# Greedy detector placement: comments in the margin

**The claim.** Several fluorine-cleaned chambers share an exhaust duct network. A finite list of leak scenarios $s$ carries weights $w_s\ge 0$, for instance frequency times consequence. A detector at candidate position $i$ covers a fixed set $A_i$ of scenarios: those in which it raises the alarm in time. For a set $D$ of positions, let

$$f(D)=\sum_{s\in\bigcup_{i\in D}A_i} w_s .$$

Let $\mathrm{OPT}$ be the largest $f(D)$ with $k$ positions, $k\ge 1$, out of at least $k$ candidates. The greedy rule starts from $G_0=\emptyset$ and at each step adds an unused position with the largest added coverage. Then

$$f(G_k)\;\ge\;\Big[1-\Big(1-\frac1k\Big)^k\Big]\mathrm{OPT},$$

and for $\mathrm{OPT}>0$ this exceeds $(1-1/e)\,\mathrm{OPT}$, or 63.2 percent of the optimum.

**Notation for both routes.** Write $q=1-1/k$, with $q^0=1$ also for $k=1$. Let $g_j=f(G_j)-f(G_{j-1})$ be the gain of step $j$. A position already in use would add zero, and $g_j\ge 0$, so $g_j$ bounds the added coverage of every candidate, used or unused.

## Route A: the gap to the optimum shrinks

**"Added coverage can only fall."** Position $i$ adds to a set $G$ the weight of those scenarios in $A_i$ that $G$ leaves uncovered. Enlarging $G$ can only remove scenarios from this remainder. Hence, for $G\subseteq H$,

$$f(H\cup\{i\})-f(H)\le f(G\cup\{i\})-f(G).$$

This is the property of diminishing returns. Also, $f$ never decreases when a detector is added.

**"Some detector closes a $k$-th of the gap."** Let $O=\{o_1,\dots,o_k\}$ be an optimal set, and write $G=G_{j-1}$. Add the members of $O$ to $G$ one after another. The increments telescope, and each is at most the gain of the same detector added to $G$ alone:

$$\mathrm{OPT}\le f(G\cup O)\le f(G)+\sum_{m=1}^{k}\big[f(G\cup\{o_m\})-f(G)\big]\le f(G_{j-1})+k\,g_j .$$

The first inequality uses that $f$ never decreases, the second uses diminishing returns, and the third uses the greedy choice. The greedy detector need not belong to $O$.

**"Iterate."** Define the gap $d_j=\mathrm{OPT}-f(G_j)$. The last line says $g_j\ge d_{j-1}/k$, so

$$d_j=d_{j-1}-g_j\le q\,d_{j-1}.$$

Since $d_0=\mathrm{OPT}$ and $q\ge 0$, $k$ steps give $d_k\le q^k\,\mathrm{OPT}$. Rearranged, this is the claim.

## Route B: put a price on every scenario

This route follows no gap and needs no optimal set. It builds from the greedy run a ceiling on the coverage of any $k$ detectors.

**"Choose the step weights."** For $j=1,\dots,k$ set

$$\alpha_j=\frac{q^{\,k-j}}{k(1-q^k)} .$$

The geometric sum $\sum_{j=1}^k q^{k-j}=k(1-q^k)$ shows that the $\alpha_j$ add up to 1.

**"Price the scenarios."** Let $U_j$ be the set of scenarios covered after step $j$. Give scenario $s$ the price

$$y_s=w_s\sum_{j:\,s\notin U_{j-1}}\alpha_j ,$$

so that $0\le y_s\le w_s$. A scenario covered early is cheap; one that is never covered costs its full weight.

**"No detector collects more than $\lambda$."** Exchange the order of summation. With $w(B)$ for the total weight of a set $B$ of scenarios,

$$\sum_{s\in A_i}y_s=\sum_{j=1}^k\alpha_j\,w(A_i\setminus U_{j-1})\le\sum_{j=1}^k\alpha_j g_j=:\lambda .$$

**"The ceiling."** Take any set $D$ of $k$ positions. Split each covered weight into $w_s=(w_s-y_s)+y_s$. Extend the first part to all scenarios, and count the second once for each detector that covers $s$. Both changes can only raise the sum:

$$f(D)\le\sum_s(w_s-y_s)+\sum_{i\in D}\sum_{s\in A_i}y_s\le\sum_s(w_s-y_s)+k\lambda .$$

**"Evaluate it."** Since the $\alpha_j$ add up to 1, the first sum is $\sum_j\alpha_j w(U_{j-1})=\sum_j\alpha_j\sum_{i<j}g_i$. The ceiling is therefore

$$\sum_{i=1}^k g_i\Big[k\alpha_i+\sum_{j>i}\alpha_j\Big].$$

The bracket equals

$$\frac{k\,q^{k-i}+k(1-q^{k-i})}{k(1-q^k)}=\frac1{1-q^k},$$

the same for every $i$. As the gains sum to $f(G_k)$, every $D$ obeys $f(D)\le f(G_k)/(1-q^k)$. Taking the best $D$ gives the claim.

## The step to $1-1/e$

**"Hence more than."** For $k=1$ the subtracted power is $0<1/e$. For $k\ge2$ put $x=1/k$. Then

$$\ln(1-x)=-\int_0^x\frac{dt}{1-t}<-x ,$$

because the integrand exceeds 1 for $0<t<x$. Multiplying by $k$ gives $(1-1/k)^k<1/e$. The guaranteed share is 70.4 percent for $k=3$, 67.2 percent for $k=5$ and 65.1 percent for $k=10$. It tends to $1-1/e$ as $k\to\infty$.

Compared with its limit $1-1/e$, the guaranteed share $1-(1-1/k)^k$ is higher at every plotted budget $k$, but the margin shrinks from 36.8 percentage points at $k=1$ to 1.9 at the largest $k$ shown. The points mark whole numbers of detectors, and the line between them only guides the eye.

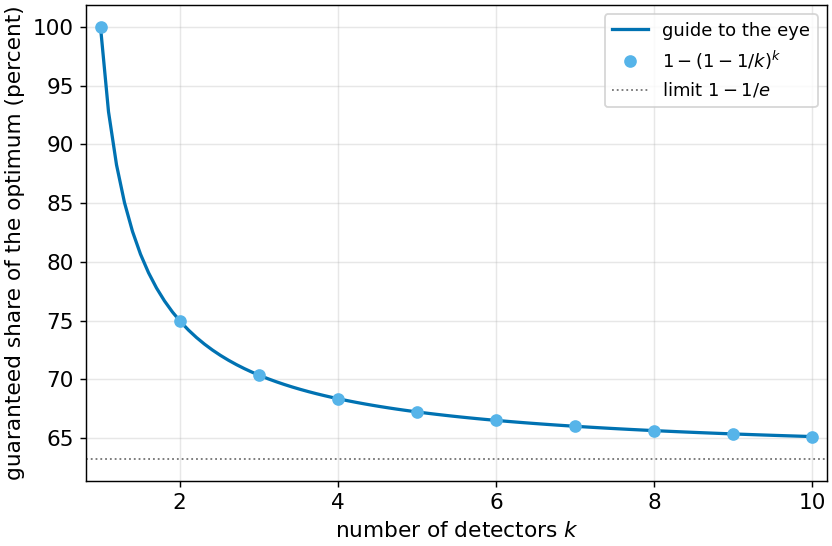

## A duct network with two detectors

**"Can greedy really lose?"** Take a model with four gas enclosures $a,b,c,d$ and one fluorine-release scenario in each. The assumed weights are 11, 10, 11 and 10, in a common risk unit. Three separate exhaust branches can hold detectors. Enclosure $a$ vents into branches $P$ and $R$, $b$ into $P$, $c$ into $Q$ and $R$, and $d$ into $Q$. A detector is assumed to cover every enclosure that vents into its branch:

$$A_P=\{a,b\},\qquad A_Q=\{c,d\},\qquad A_R=\{a,c\}.$$

Greedy takes $R$ first, with weight 22 against 21 for $P$ and for $Q$. Each of these then adds 10, and the run ends at 32. The pair $P,Q$ covers all 42. Greedy reaches 76.2 percent of the optimum, above the guaranteed 3/4.

**"Is 3/4 wasteful?"** Let $b$ and $d$ have weight $w>0$, and $a$ and $c$ weight $(1+\varepsilon)w$ with $\varepsilon>0$. The same choices give the ratio $(3+2\varepsilon)/(4+2\varepsilon)$, which tends to 3/4 as $\varepsilon\to0$. No larger constant holds for $k=2$.

**"Does the guarantee limit the missed risk?"** Not as a ratio to the smallest possible missed risk. In the example the best pair misses nothing, while greedy misses weight 10. The theorem compares covered weights.

**"Can the run certify more than the theorem?"** Yes. Route A shows that each number $f(G_{j-1})+k g_j$ is a ceiling on $\mathrm{OPT}$. Route B's ceiling is their average with weights $\alpha_j$, so the smallest of them is at least as sharp. Here they are 44 and 42, with the average 42.7. The second equals the weight covered by $P,Q$ and so proves that pair optimal.

## What each route assumes

**Common to both.** The candidate list is finite, all detectors count equally against the budget $k$, and each greedy step finds a largest gain under the stated weights. The guarantee refers to these scenarios, weights and candidate positions.

**Route A** assumes that $f(\emptyset)=0$, that $f$ never decreases and that returns diminish. It does not need all-or-nothing coverage. Suppose detector $i$ responds to scenario $s$ with probability $p_{is}$, independently of the others, and one response suffices. The expected covered weight is

$$f(D)=\sum_s w_s\Big[1-\prod_{i\in D}(1-p_{is})\Big].$$

A new detector $i$ adds $\sum_s w_s p_{is}\prod_{m\in D}(1-p_{ms})$, which is nonnegative and cannot grow with $D$. Route A then applies unchanged.

**Route B**, as written, assumes additive nonnegative weights and fixed sets $A_i$. In return it bounds fractional plans too. Let position $i$ receive a share $x_i\ge0$ with $\sum_i x_i\le k$, and credit scenario $s$ with $w_s\min(1,X_s)$, where $X_s=\sum_{i:\,s\in A_i}x_i$. Since

$$w_s\min(1,X_s)\le(w_s-y_s)+y_sX_s ,$$

summing over $s$ gives the same ceiling.

**An interlock that breaks both.** Let an alarm count only when two detectors respond. Suppose $P$ and $Q$ both see the one scenario of positive weight, and $R$ and a further position $T$ see none. Every first detector adds zero, so a tie may select $R$. Every second detector then adds zero as well, and a tie may select $T$. Greedy ends at zero, although $P,Q$ cover the scenario. Returns have grown instead of diminished: $Q$ adds nothing alone but the full weight after $P$.